\section*{Which changes turn a slow-pulled silicon crystal from vacancy-type to interstitial-type?}

I am modelling the axis of a 450 mm silicon crystal. It is pulled slowly, at $v=3.4$ $\mu$m/s, with an axial temperature gradient of magnitude $G=1.5$ K/mm at the interface. My assumed parameters at the melting point are:
\begin{itemize}
\item melting temperature $T_m=1700$ K and mean formation energy $E=4$ eV;
\item diffusivities $D_I=0.05$ mm$^2$/s and $D_V=0.004$ mm$^2$/s;
\item equilibrium concentrations $C_{Ie}=600$ $\mu$m$^{-3}$ and $C_{Ve}=800$ $\mu$m$^{-3}$.
\end{itemize}
Here $I$ is the self-interstitial and $V$ the vacancy. Holding $v$ and everything else fixed, I make one change at a time:
\begin{enumerate}
\item[(a)] $G$ rises to 1.65 K/mm;
\item[(b)] $D_V$ doubles;
\item[(c)] $C_{Ie}$ rises to 612 $\mu$m$^{-3}$;
\item[(d)] both concentrations rise by the same factor, to 660 and 880 $\mu$m$^{-3}$.
\end{enumerate}
Which defect survives in each case, and how far does the critical pull rate move?

\section*{Answer}

Changes (a) and (c) switch the crystal to interstitial-type. Changes (b) and (d) leave it vacancy-type. All four follow from Voronkov's critical ratio.

\subsection*{Where the ratio comes from}

Let $z$ run from the interface into the crystal, with fluxes positive along $+z$. Assume steady one-dimensional transport, constant diffusivities, equilibrium at $z=0$, no sinks other than recombination, and $1/T=1/T_m+Gz/T_m^2$. Fast recombination then gives
\begin{equation}
C_IC_V=C_{Ie}C_{Ve}\,e^{-2\kappa z},\qquad \kappa=\frac{EG}{kT_m^2},
\end{equation}
where $E$ is the mean of the two formation energies. Recombination removes defects in pairs, so the net flux
\begin{equation}
J=v(C_V-C_I)-D_V\frac{dC_V}{dz}+D_I\frac{dC_I}{dz}
\end{equation}
is independent of $z$. Write $C_V=pe^{u}$ and $C_I=pe^{-u}$, with $p=\sqrt{C_{Ie}C_{Ve}}\,e^{-\kappa z}$. Then
\begin{equation}
(D_Ve^{u}+D_Ie^{-u})\frac{du}{dz}=f(u)-\frac{J}{p},
\end{equation}
\begin{equation}
f(u)=2v\sinh u+\kappa(D_Ve^{u}-D_Ie^{-u}).
\end{equation}
The function $f$ increases with $u$. Suppose $J=0$. If $f>0$ at the interface, $u$ runs away upwards and $C_V$ eventually grows as $e^{vz/D_V}$. If $f<0$ there, $C_I$ eventually grows as $e^{vz/D_I}$. Bounded concentrations therefore require $f=0$ at the interface, which gives
\begin{equation}
\left(\frac vG\right)_{cr}=\frac{E}{kT_m^2}\,\frac{D_IC_{Ie}-D_VC_{Ve}}{C_{Ve}-C_{Ie}}.
\end{equation}

Your parameters have $C_{Ve}>C_{Ie}$ and $D_IC_{Ie}>D_VC_{Ve}$, so the ratio is positive. For $v>v_{cr}$, $f$ is positive at the interface. A flux $J\le0$ would then cause the upward runaway, so $J>0$. Where the profiles have become flat and the product $C_IC_V$ has died out, this leaves $C_V=J/v$: vacancies survive. For $v<v_{cr}$ the same argument gives $J<0$, and interstitials survive.

\subsection*{Prediction by reasoning}

The question is whether $v_{cr}=G\,(v/G)_{cr}$ moves past your fixed $v$.

\textbf{(a) Steeper gradient.} Both concentration gradients scale with $G$, and interstitials have the larger product $DC$. Their diffusive advantage grows, so $v_{cr}$ rises in proportion to $G$.

\textbf{(b) Faster vacancies.} More vacancies diffuse into the crystal, which offsets part of the interstitial flux. Hence $v_{cr}$ falls, by the relative amount
\begin{equation}
\frac{\Delta v_{cr}}{v_{cr}}=-\frac{C_{Ve}\,\Delta D_V}{D_IC_{Ie}-D_VC_{Ve}}.
\end{equation}

\textbf{(c) More interstitials at equilibrium.} The numerator grows and the denominator shrinks, so both effects raise $v_{cr}$. For small changes,
\begin{equation}
\frac{\partial\ln v_{cr}}{\partial\ln C_{Ie}}=\frac{D_IC_{Ie}}{D_IC_{Ie}-D_VC_{Ve}}+\frac{C_{Ie}}{C_{Ve}-C_{Ie}}.
\end{equation}
The first term exceeds 1, and the small difference $C_{Ve}-C_{Ie}$ makes the second large. Your values give 4.12, so a small change in $C_{Ie}$ is amplified.

\textbf{(d) Both concentrations scaled.} The factor cancels, so $v_{cr}$ stays put. The flux $J$ scales with the concentrations, so the surviving vacancy concentration rises by that factor.

\subsection*{Calculation}

The starting model has $(v/G)_{cr}=$ 0.00215 mm$^2$/(K s), hence $v_{cr}=$ 3.23 $\mu$m/s. Your pull rate lies 5.3\% above it, so the crystal starts vacancy-type.

\begin{center}
\begin{tabular}{lccc}
Change & New $v_{cr}$ ($\mu$m/s) & Shift of $v_{cr}$ & Survivor\\
\hline
(a) $G$ up & 3.55 & $+10$\% & interstitial\\
(b) $D_V$ doubled & 2.84 & −11.9\% & vacancy\\
(c) $C_{Ie}$ up & 3.51 & $+8.76$\% & interstitial\\
(d) both $C$ up & 3.23 & 0 & vacancy
\end{tabular}
\end{center}

In (c), $C_{Ie}$ rises by 2\%, and the small-change formula predicts a shift of 8.24\%. The full shift is larger because the denominator keeps shrinking during the change.

For (a) you can also find the switching point. At your fixed pull rate it is
\begin{equation}
G^*=\frac{v}{(v/G)_{cr}},
\end{equation}
which equals 1.58 K/mm. Your new gradient lies above it. The crystal diameter does not appear in this one-dimensional criterion, so changing it at fixed $G$ and $v$ would leave the answer unchanged.

At your starting gradient only the line for (c) lies above your pull rate, while the line of the starting model crosses it at $G^*$, before the gradient of (a) is reached. The plot shows $v_{cr}$ against $G$, with your pull rate fixed at $v=3.4$ $\mu$m/s and all other parameters at their starting values except for the change named on each line. Interstitials survive where a line runs above the pull rate, vacancies where it runs below.

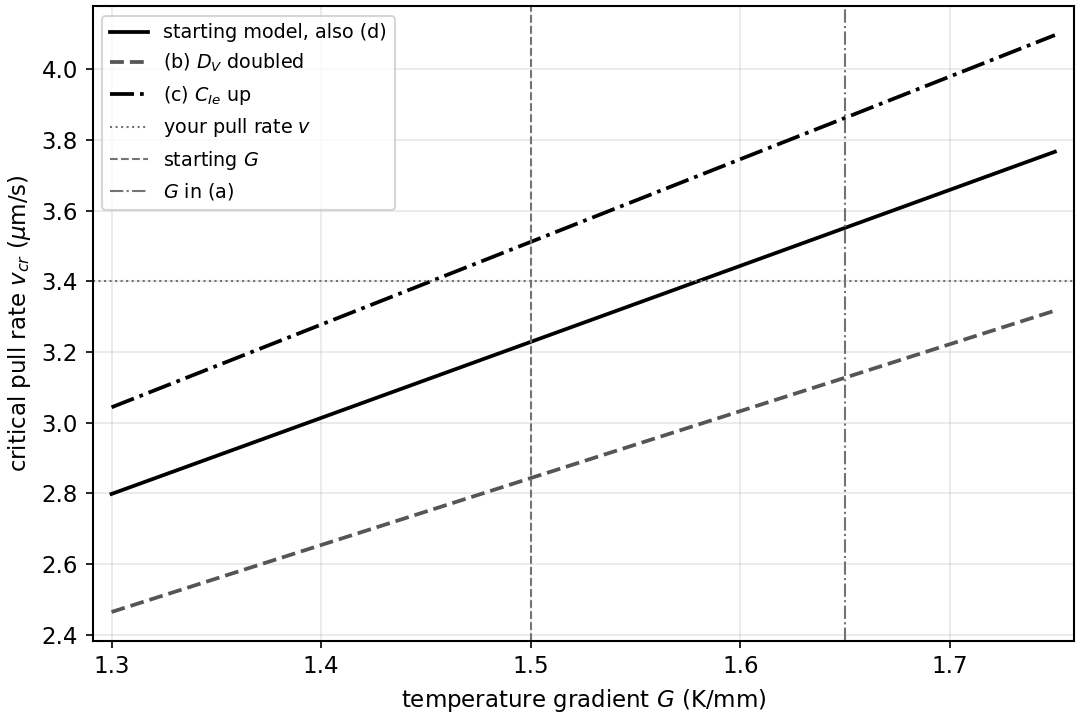

